\section*{Multiple-reflection bias in differential infrared absorption}

A differential measurement compares the transmittance $T$ of a crystal with the transmittance $T_{\mathrm{ref}}$ of an impurity-free reference of the same thickness $d$, and reports
\begin{equation}
\alpha_{\mathrm{app}}=\frac{1}{d}\ln\frac{T_{\mathrm{ref}}}{T}
\label{eq:app}
\end{equation}
as the impurity absorption coefficient. The entrance and exit losses cancel in this ratio. Light reflected back and forth inside the crystal, however, meets the impurity more than once, so $\alpha_{\mathrm{app}}$ differs from the true coefficient $\alpha_i$. We define the bias factor as $B=\alpha_{\mathrm{app}}/\alpha_i$.

\subsection*{Premises and transmittance}

Both plates are uniform, plane-parallel and free of scattering. They stand in vacuum and are lit at normal incidence at wavenumber $\tilde\nu$, and the detector collects every transmitted beam. Absorption coefficients describe intensity, which falls by $e^{-\alpha d}$ per crossing. The reference has the lattice absorption $\alpha=\alpha_L$, and the sample has $\alpha=\alpha_L+\alpha_i$. All surfaces have the same reflectance $R=(n-1)^2/(n+1)^2$, with a real refractive index $n>1$. The intensities of successive beams are taken to add.

A beam that makes $j$ internal round trips is reflected $2j$ times and crosses the plate $2j+1$ times. Summing the geometric series gives
\begin{equation}
T(\alpha)=(1-R)^2\sum_{j=0}^{\infty}R^{2j}e^{-(2j+1)\alpha d}
=\frac{(1-R)^2e^{-\alpha d}}{1-R^2e^{-2\alpha d}}.
\label{eq:T}
\end{equation}
Adding intensities is equivalent to averaging over the round-trip phase $\phi=4\pi n\tilde\nu d$ at fixed $\rho=Re^{-\alpha d}$, because the mean of the interference factor $|1-\rho e^{i\phi}|^{-2}$ is $1/(1-\rho^2)$. For constant $n$, one period of $\phi$ spans a wavenumber interval $1/(2nd)$.

\subsection*{Dimensional analysis}

The five quantities $\alpha_i$, $\alpha_L$, $d$, $\tilde\nu$ and $R$ involve one dimension, length, and so form four dimensionless groups:
\begin{equation}
x=\alpha_i d,\qquad y=\alpha_L d,\qquad R,\qquad \tilde\nu d.
\end{equation}
The phase average removes the last. Two of the others merge into the fraction $q$ of intensity that survives a round trip in the reference, or equivalently into the loss per crossing $u$:
\begin{equation}
q=R^2e^{-2\alpha_L d}=e^{-2u},\qquad u=y+\ln\frac{1}{R}.
\end{equation}
Equation~\eqref{eq:T} then reads $T=(1-R)^2/[2R\sinh(u+x)]$, with $x=0$ for the reference. The measured absorbance $A=\alpha_{\mathrm{app}}d$ is therefore
\begin{equation}
A=\ln\frac{\sinh(u+x)}{\sinh u}
=x+\ln\frac{1-qe^{-2x}}{1-q}.
\label{eq:A}
\end{equation}
Measurements with equal $x$ and $u$ thus have equal bias. Since $\partial A/\partial x=\coth(u+x)$ and $A=0$ at $x=0$,
\begin{equation}
B=\frac{A}{x}=\frac{1}{x}\int_0^x\coth(u+s)\,ds .
\label{eq:B}
\end{equation}
For positive arguments the hyperbolic cotangent decreases and exceeds 1. Hence $B$ falls as either $x$ or $u$ grows, and for $x>0$
\begin{equation}
1<B<\coth u .
\label{eq:bound}
\end{equation}
Equation~\eqref{eq:app} overestimates the band, and the relative error is largest for the weakest band.

\subsection*{Weak and strong bands}

At $x=0$ the first two derivatives of $A$ are $(1+q)/(1-q)$ and $-4q/(1-q)^2$. The Taylor series gives
\begin{equation}
B=B_0-\frac{2q}{(1-q)^2}\,x+O(x^2),\qquad
B_0=\frac{1+q}{1-q}=\coth u .
\label{eq:weak}
\end{equation}
A weak band is overestimated by the factor $B_0$, which is independent of the impurity content. The linear term is a fraction $x/(1-q)$ of the excess $B_0-1=2q/(1-q)$, so ``weak'' means $x\ll 1-q$.

The factor $B_0$ is a mean path length in units of $d$. Of the light transmitted by the reference, the fraction $(1-q)q^j$ has crossed the plate $2j+1$ times, and
\begin{equation}
\sum_{j=0}^{\infty}(2j+1)(1-q)q^j=\frac{1+q}{1-q}.
\end{equation}

For a strong band, $x\gg1$, expanding the logarithm in Eq.~\eqref{eq:A} in powers of $qe^{-2x}$ gives
\begin{equation}
A=x-\ln(1-q)-qe^{-2x}+O(q^2e^{-4x}).
\label{eq:strong}
\end{equation}
The band suppresses the multiply reflected beams in the sample, while the reference keeps them. The error becomes an additive offset: $\alpha_{\mathrm{app}}-\alpha_i$ rises towards the ceiling $-\ln(1-q)/d$, and $B-1$ decays as $-\ln(1-q)/x$.

We place the crossover where this asymptote meets the plateau $B_0-1$:
\begin{equation}
x_c=-\frac{(1-q)\ln(1-q)}{2q}=\frac12-\frac{q}{4}+O(q^2).
\label{eq:xc}
\end{equation}
For small $q$ it lies where the impurity absorption per round trip, $2x$, reaches 1. In the opposite limit $q\to1$ we have $1-q\simeq2u$, and the crossover moves to $x_c\simeq u\ln[1/(2u)]$, which tends to zero with $u$.

The crossover of Eq.~\eqref{eq:xc} appears as the corner where the two asymptotes meet when the excess $B-1$ is plotted against $x$, here at fixed $q=0.0398$, the value for the silicon model below. The full result, Eq.~\eqref{eq:A}, follows the plateau $B_0-1=8.28$\,\% for weak bands and the decay $-\ln(1-q)/x$ for strong ones. It lies below both asymptotes and passes smoothly between them, with an excess of $5.21$\,\% at $x_c=0.490$.

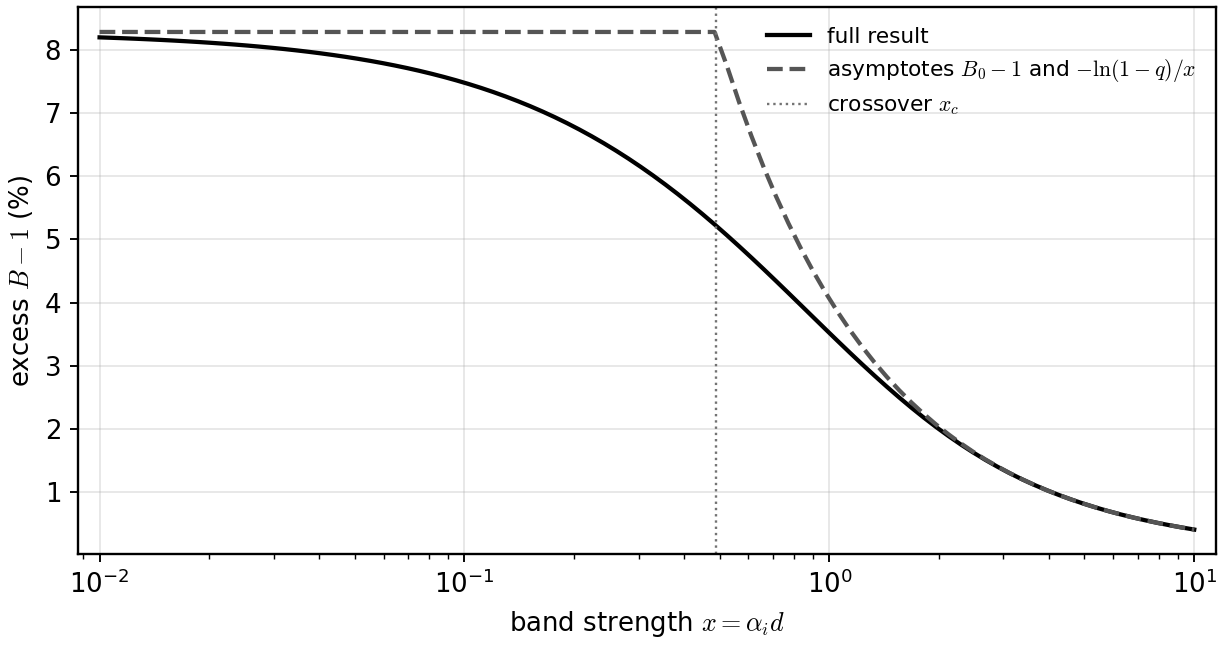

\subsection*{Low and high reflectance}

For small $R$, and likewise for large $y$, $q$ is small. Expanding Eq.~\eqref{eq:A} in $q$ gives, for any band strength,
\begin{equation}
B=1+q\,\frac{1-e^{-2x}}{x}+O(q^2).
\end{equation}
The excess scales as $R^2$, because the first extra beam needs two reflections.

For $R\to1$ and $y\to0$ the loss per crossing is small, $u\simeq(1-R)+y$, and
\begin{equation}
B_0=\frac1u+\frac{u}{3}+O(u^3).
\end{equation}
The asymptotes $B_0=1/u$ and $B_0=1$ meet at $u=1$. Since $u\ge\ln(1/R)$, reaching the many-pass regime $u<1$ requires $R>1/e$, that is, $n>\coth(1/4)=4.08$.

\subsection*{Thin and thick crystals}

At fixed $R$, expanding $B_0$ for small $y$ gives
\begin{equation}
B_0=\frac{1+R^2}{1-R^2}-\frac{4R^2}{(1-R^2)^2}\,y+O(y^2).
\label{eq:thin}
\end{equation}
Within the phase average, thinning the plates therefore raises the bias towards a limit set by the reflectance. For large $y$, the series $B_0=1+2q+2q^2+\dots$ gives
\begin{equation}
B_0=1+2R^2e^{-2y}+2R^4e^{-4y}+O(e^{-6y}),
\end{equation}
so the excess decays with thickness over the length $1/(2\alpha_L)$.

We place the crossover where $B_0-1$ has fallen to half its thin-plate value $2R^2/(1-R^2)$. This requires $q=R^2/(2-R^2)$, or
\begin{equation}
d_{1/2}=\frac{\ln(2-R^2)}{2\alpha_L}.
\label{eq:half}
\end{equation}
A tolerance $B_0-1\le\varepsilon$ requires $q\le\varepsilon/(2+\varepsilon)$, or
\begin{equation}
d\ge d_\varepsilon=\frac{1}{2\alpha_L}\ln\frac{R^2(2+\varepsilon)}{\varepsilon}.
\label{eq:tol}
\end{equation}
By Eq.~\eqref{eq:bound}, such a thickness meets the tolerance for every band strength.

\subsection*{Numbers for a low-oxygen crystal}

Take a model of a low-oxygen silicon crystal with $d=5$~mm, measured at $\tilde\nu=1107\ \mathrm{cm}^{-1}$. We assume $n=3.4$, $\alpha_L=0.8\ \mathrm{cm}^{-1}$, an oxygen band with $\alpha_i=0.03\ \mathrm{cm}^{-1}$, and a calibration factor of $3.0 \times 10^{17}\ \mathrm{cm}^{-2}$ that converts absorption coefficient to concentration. All results below belong to this model. The phase average is taken over fringes of period $0.294\ \mathrm{cm}^{-1}$.

The groups are $R=0.298$, $y=0.400$ and $x=0.0150$, giving $q=0.0398$ and $u=1.61$. The assumed index lies below $\coth(1/4)$, so $u>1$ at every thickness. Equation~\eqref{eq:T} gives $T_{\mathrm{ref}}=0.3445$ and $T=0.3389$. The bias is $B=1.0816$, against the weak-band limit $B_0=1.0828$. A true concentration of $9.00 \times 10^{15}\ \mathrm{cm}^{-3}$ is reported as $9.73 \times 10^{15}\ \mathrm{cm}^{-3}$.

The band crossover is $x_c=0.490$, or $\alpha_i=0.980\ \mathrm{cm}^{-1}$, more than ten times the assumed band. The offset ceiling is $0.0812\ \mathrm{cm}^{-1}$. Further assumed band strengths at the same thickness show the passage from a constant factor to a constant offset:

\begin{center}
\begin{tabular}{cccc}
\hline
$\alpha_i$ (cm$^{-1}$) & $x$ & $B-1$ (\%) & $\alpha_{\mathrm{app}}-\alpha_i$ (cm$^{-1}$)\\
\hline
$0.03$ & $0.0150$ & $8.16$ & $0.00245$\\
$0.3$ & $0.150$ & $7.12$ & $0.0214$\\
$1$ & $0.500$ & $5.17$ & $0.0517$\\
$5$ & $2.50$ & $1.61$ & $0.0806$\\
\hline
\end{tabular}
\end{center}

The thin-plate excess from Eq.~\eqref{eq:thin} is $19.4$\,\%, and Eq.~\eqref{eq:half} puts the thickness crossover at $d_{1/2}=4.05$~mm. The crystal is thicker than this, yet its weak-band excess is still $8.28$\,\%. Meeting a tolerance of $1$\,\% through thickness would require $d_\varepsilon=18.0$~mm, by Eq.~\eqref{eq:tol}.

\subsection*{Removing the bias}

For a weak band, divide $\alpha_{\mathrm{app}}$ by $B_0$. By Eq.~\eqref{eq:weak}, the remaining relative error is $-2qx/(1-q^2)$ to first order in $x$, which is $-0.120$\,\% in the model. For any band strength, Eq.~\eqref{eq:A} can be inverted:
\begin{equation}
\alpha_i=\frac{1}{d}\left[\mathrm{arsinh}\!\left(\frac{T_{\mathrm{ref}}}{T}\,\sinh u\right)-u\right].
\label{eq:inv}
\end{equation}
The correction needs $u$, and hence $R$ and $\alpha_L$. Differentiating Eq.~\eqref{eq:inv} at a fixed measured ratio gives its sensitivity:
\begin{equation}
\left.\frac{\partial x}{\partial u}\right|_A=\frac{\tanh(u+x)}{\tanh u}-1
=\frac{4q}{1-q^2}\,x+O(x^2).
\end{equation}
In the model, overstating $\alpha_L$ by $10$\,\% shifts $u$ by $0.0400$. To first order in this shift and in $x$, the corrected $\alpha_i$ is then too high by $0.637$\,\%, less than a tenth of the uncorrected excess of $8.16$\,\%.